# Margin comments on the acceleration form: surface and bulk sources of one photocurrent

Comments 1 to 6 prepare the ground and hold. Comment 7 is a **wrong attempt**: it adds intensities where amplitudes must be added. Comments 8 to 12 find the fault, mend it and give its size.

**Conventions.** Hartree atomic units are used in formulas, so $\hbar=m_e=1$; energies in numerical statements are in eV. The electron moves in a local potential $V(\mathbf r)$ with $H=p^2/2+V$. The vector potential $\mathbf A$ is uniform over the region where the states overlap. The final energy is $E_f=E_i+\omega$, and the intensity into a final state $f$ is proportional to $|M|^2$ with $M=\langle f|\mathbf A\cdot\mathbf p|i\rangle$. The metal fills $z<0$ and the vacuum $z>0$.

## 1. "By the commutator, $\mathbf p$ may be replaced by $\nabla V$"

The kinetic energy commutes with $\mathbf p$, so $[\mathbf p,H]=[\mathbf p,V]=-i\nabla V$. Between eigenstates of $H$ the left side gives

$$\langle f|[\mathbf p,H]|i\rangle=(E_i-E_f)\langle f|\mathbf p|i\rangle=-\omega\langle f|\mathbf p|i\rangle .$$

Equating the two and dividing by $-\omega$,

$$M=\frac{i}{\omega}\,\mathbf A\cdot\langle f|\nabla V|i\rangle .$$

Both states must belong to the same full $H$. If $V$ is constant, the right side vanishes for every $\omega>0$: a free electron does not photoemit in a uniform $\mathbf A$.

The step $\langle f|H=E_f\langle f|$ needs care for states that extend to $z\to-\infty$. Put a factor $e^{\eta z}$ with $\eta>0$ into the integrals and let $\eta\to0$ at the end. Moving derivatives from one state to the other then leaves extra terms, each with a factor $\eta$. They vanish in the limit if the products of the two states oscillate in the depth of the metal, with no constant part. Comment 5 shows when this is so.

## 2. "A weak lattice supplies the momentum $\mathbf G$"

Let $V=\sum_{\mathbf G}V_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}$. Its gradient carries $i\mathbf G V_{\mathbf G}$ in each component. For normalised plane waves with $\mathbf k_f=\mathbf k_i+\mathbf G$, to first order in $V_{\mathbf G}$,

$$M=-\frac{(\mathbf A\cdot\mathbf G)\,V_{\mathbf G}}{\omega},\qquad |M|^2=\frac{|\mathbf A\cdot\mathbf G|^2|V_{\mathbf G}|^2}{\omega^2}.$$

The velocity form agrees. In the basis of the two waves $\mathbf k$ and $\mathbf k+\mathbf G$, take the eigenstates $(\cos\theta,\sin\theta)$ and $(-\sin\theta,\cos\theta)$ with splitting $\omega$. The off-diagonal element of $H$ is then $V_{\mathbf G}=-\omega\sin\theta\cos\theta$, and the element of $\mathbf p$ is $\mathbf G\sin\theta\cos\theta=-\mathbf GV_{\mathbf G}/\omega$.

This formula describes a vertical transition in the bulk, one that conserves crystal momentum. Away from such a transition the lattice still contributes near a surface, and comment 6 computes how much.

## 3. "A step barrier supplies momentum at the surface"

For $V=V_0\theta(z)$ the gradient is $V_0\delta(z)$ along $z$, and

$$M_s=\frac{i}{\omega}A_zV_0\,\varphi_f^*(0)\,\psi_i(0).$$

The velocity form gives the same number by a longer road. Let $E_i$ be the energy of the normal motion, counted from the mean potential in the metal, and define

$$k^2=2E_i,\quad \kappa^2=2(V_0-E_i),\quad q^2=2(E_i+\omega),\quad p^2=2(E_i+\omega-V_0).$$

Scale both states to 1 at $z=0$. Inside,

$$\psi_i=\cos kz-\frac{\kappa}{k}\sin kz,\qquad \varphi_f^*=e^{-iqz};$$

outside,

$$\psi_i=e^{-\kappa z},\qquad \varphi_f^*=\cos pz-i\frac{q}{p}\sin pz .$$

Values and slopes match at $z=0$. The integral of $\varphi_f^*(-i\,d/dz)\psi_i$ has two parts:

$$\text{inside: } \frac{i(k^2+i\kappa q)}{2\omega},\qquad \text{outside: } \frac{i(\kappa^2-i\kappa q)}{2\omega}.$$

The terms in $\kappa q$ cancel. Since $k^2+\kappa^2=2V_0$, the sum is $iV_0/\omega$, as the acceleration form says. Here the two half-spaces already act as parts of one amplitude.

## 4. "Take a simple metal with a surface"

Now give the metal both sources:

$$V(z)=V_0\,\theta(z)+2U\sin(Gz)\,\theta(-z).$$

The barrier plane is assumed to lie where the lattice term is zero. The lattice term therefore adds no jump at $z=0$, and the weight of the delta function stays $V_0$. The Fourier coefficients are $V_{\pm G}=\mp iU$, so $|V_G|=|U|$. The sign of $U$ tells how the lattice is cut: replacing $U$ by $-U$ shifts the lattice by half a period against the barrier.

The numbers below belong to a model metal standing in for K. Its parameters are assumed:

- Fermi energy 2.1 eV above the mean inner potential
- work function 2.3 eV, which makes $V_0=$ 4.40 eV
- layer spacing $d=$ 3.8 Å, with $G=2\pi/d$
- lattice coefficient $U=$ 0.05 eV

The photon energy is 2.6 eV. As $V$ depends on $z$ alone, parallel momentum is conserved and $A_z$ is the one component of $\mathbf A$ that acts.

## 5. "Below the interband threshold"

The threshold meant here is that of *emission*: the smallest photon energy at which a vertical transition through $\pm G$ ends above the vacuum level. Vertical means $k^2=(q-G)^2$. With $q^2-k^2=2\omega$ this becomes

$$\omega=Gq-\frac{G^2}{2}.$$

An emitted electron has $q>k_v=\sqrt{2V_0}$, so the threshold is

$$\omega_{\rm th}=Gk_v-\frac{G^2}{2}.$$

In the model it is 3.12 eV, and the initial state at threshold, with $k=G-k_v$, is occupied. The photon energy chosen lies above the work function and below this threshold.

For every emitted electron, $\omega<\omega_{\rm th}$ implies $2\omega<2Gq-G^2$, hence $k^2>(q-G)^2$, or

$$G-k<q<G+k .$$

No emitted electron meets the vertical condition. The products of comment 1 therefore oscillate in the depth to the order in $U$ used below, and the limit $\eta\to0$ may be taken.

## 6. "The bulk term"

The gradient of the lattice part is $2UG\cos(Gz)$ for $z<0$. Write $M_b$ for its contribution, $M_s$ for that of the step, and $r=M_b/M_s$. Any constant phase put on $\varphi_f$ or $\psi_i$ multiplies both contributions alike and drops out of $r$.

To first order in $U$ the states of comment 3 suffice for $r$, because $M_b$ already carries one factor $U$:

$$r=\frac{2UG}{V_0}J,\qquad J=\lim_{\eta\to0}\int_{-\infty}^0 e^{(\eta-iq)z}\cos(Gz)\left(\cos kz-\frac{\kappa}{k}\sin kz\right)dz .$$

The products of trigonometric functions turn into single waves with $K=k+G$ and $K=k-G$. With $\sigma=\eta-iq$ the integral before the limit is

$$\frac12\sum_{K=k\pm G}\frac{\sigma+(\kappa/k)K}{\sigma^2+K^2},$$

and the limit gives

$$J=\frac12\sum_{K=k\pm G}\frac{(\kappa/k)K-iq}{K^2-q^2}.$$

So $r$ is a complex number with a real part and an imaginary part.

## 7. WRONG ATTEMPT: "surface and bulk emission add up"

*This comment reaches a wrong result.*

The barrier pushes the electron at $z=0$; the lattice pushes it in the depth. These are two sources at two places, so each has its own rate, and the detector counts the sum:

$$I_{\rm wrong}\propto|M_s|^2+|M_b|^2=|M_s|^2\left(1+|r|^2\right).$$

For an electron from the Fermi level with all its kinetic energy in the normal motion, comment 6 gives $|r|^2=$ 0.522 %. The attempt concludes that, below the interband threshold, the bulk source raises the surface intensity by this amount. It concludes further that the correction is of second order in $U$, and that it does not matter whether the lattice is cut at $+U$ or at $-U$.

All three conclusions are wrong.

## 8. The symptom: a free electron that photoemits

Apply the same rule to the barrier alone. A step of height $V_0$ is also two steps, of heights $s$ and $V_0-s$, at the same plane. Adding their intensities gives a result proportional to

$$s^2+(V_0-s)^2=V_0^2-2s(V_0-s).$$

The physical potential does not depend on $s$, yet the answer does. For $s=V_0/2$ the intensity has fallen to half of that in comment 3.

The case $V_0=0$ is plainer still. The potential is then constant, written as a step up and a step down at one plane. The rule yields $2s^2$ times a positive factor whenever the two states do not vanish there, so a free electron would photoemit. Comment 1 forbids this.

## 9. The faulty line

It is the first equation of comment 7. The acceleration form is linear in $V$, so a split of the potential splits the *amplitude*:

$$M=\frac{i}{\omega}A_z\langle f|V_s'+V_b'|i\rangle=M_s+M_b .$$

The square comes afterwards. The phrase "each has its own rate" would need two distinct final states, since the golden rule sums $|M|^2$ over final states. Here both terms contain the same $\langle f|$ and the same $|i\rangle$. That the forces act at different places does not help: one wave $\varphi_f^*$ covers both places and fixes the relative phase.

## 10. The mended derivation

Squaring the whole amplitude gives

$$I\propto|M_s+M_b|^2=|M_s|^2\left(1+2\,\mathrm{Re}\,r+|r|^2\right).$$

The attempt lost the middle term. From comment 6,

$$2\,\mathrm{Re}\,r=\frac{2UG\kappa}{V_0k}\left[\frac{k+G}{(k+G)^2-q^2}+\frac{G-k}{q^2-(G-k)^2}\right].$$

Three consequences follow.

**Order.** The lost term is of first order in $U$, the kept one of second order. To first order,

$$I\propto|M_s|^2\left(1+2\,\mathrm{Re}\,r\right).$$

The kept term is not even the whole second-order correction. The lattice changes $\psi_i$ and $\varphi_f$ in proportion to $U$, so $\mathrm{Re}\,r$ has a part in $U^2$ as well.

**What $M_s$ contains.** The lattice also changes the values $\varphi_f^*(0)$ and $\psi_i(0)$ to first order. That change sits inside $|M_s|^2$, which both the wrong and the mended formula contain. It cancels from their difference in units of $|M_s|^2$. For this reason the undressed states of comment 3 give the error correctly to first order, although they would not give the first-order change of the total intensity with $U$.

**Sign.** In the model $k<G$ for occupied states. By the inequality of comment 5, both fractions in the bracket are then positive for every emitted electron. So $\mathrm{Re}\,r$ has the sign of $U$ throughout the window below threshold. Summing over initial states, each with its own $|M|^2$, cannot cancel the first-order cross term.

## 11. The size of the error

At 2.6 eV the model emits electrons with normal energy above $V_0-\omega=$ 1.80 eV. Two initial states show the size of the terms, in percent of the surface intensity $|M_s|^2$. The middle column is evaluated to first order in $U$, the last one with the same $r$.

| Normal energy $E_i$ (eV) | Lost term $2\,\mathrm{Re}\,r$ (%) | Kept term $\lvert r\rvert^2$ (%) |
|---|---|---|
| 2.1 | 11.0 | 0.522 |
| 1.9 | 16.7 | 1.15 |

For the Fermi-level state the attempt misses a term 21 times as large as the correction it reports. For the second state the factor is 15. With the assumed positive $U$, the sum of intensities is too small by the middle column. With $-U$ it is too large by the same amount, to first order.

The lost term is a straight line through zero that changes sign with $U$, while the kept term is a shallow parabola, the same for both signs. Both are plotted against the lattice coefficient for the Fermi-level state, $E_i=$ 2.1 eV, at a photon energy of 2.6 eV, with $r$ taken to first order in $U$ and the other parameters of comment 4 held fixed.

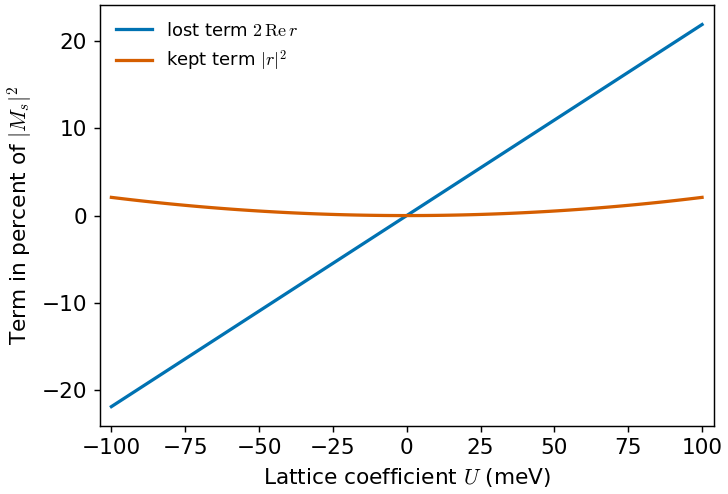

The second state has the larger error because it lies closer to the vertical condition: in the model its difference $q^2-(G-k)^2$, a denominator in the bracket above, is the smaller of the two.

These percentages belong to the assumed parameters. The formula for $2\,\mathrm{Re}\,r$ carries over to other values under the premises of comments 4 and 5, with $k<G$ and to first order in $U$.

## 12. "But the two intensities are often quoted separately"

Two cases show when the cross term loses its weight.

**On a vertical transition.** Keep a small damping $\eta$ of the final wave and let $q=G-k$. The term with $K=k-G=-q$ then dominates $J$:

$$J\simeq\frac{1-i\kappa/k}{4\eta}.$$

Now $|M_b|^2$ grows as $1/\eta^2$ and the cross term as $1/\eta$. Their ratio falls in proportion to $\eta$, so the slip costs little for weak damping. Below the threshold no such growth takes place, and for small $U$ the order is reversed: the cross term leads.

**With two terminations in equal shares.** Suppose areas with $+U$ and $-U$ contribute equally and their intensities are averaged. The first-order cross terms $|M_s|^2\,2\,\mathrm{Re}\,r$ are odd in $U$ and cancel in the mean. This is a property of the average over areas. Within each area the amplitudes must still be added before squaring.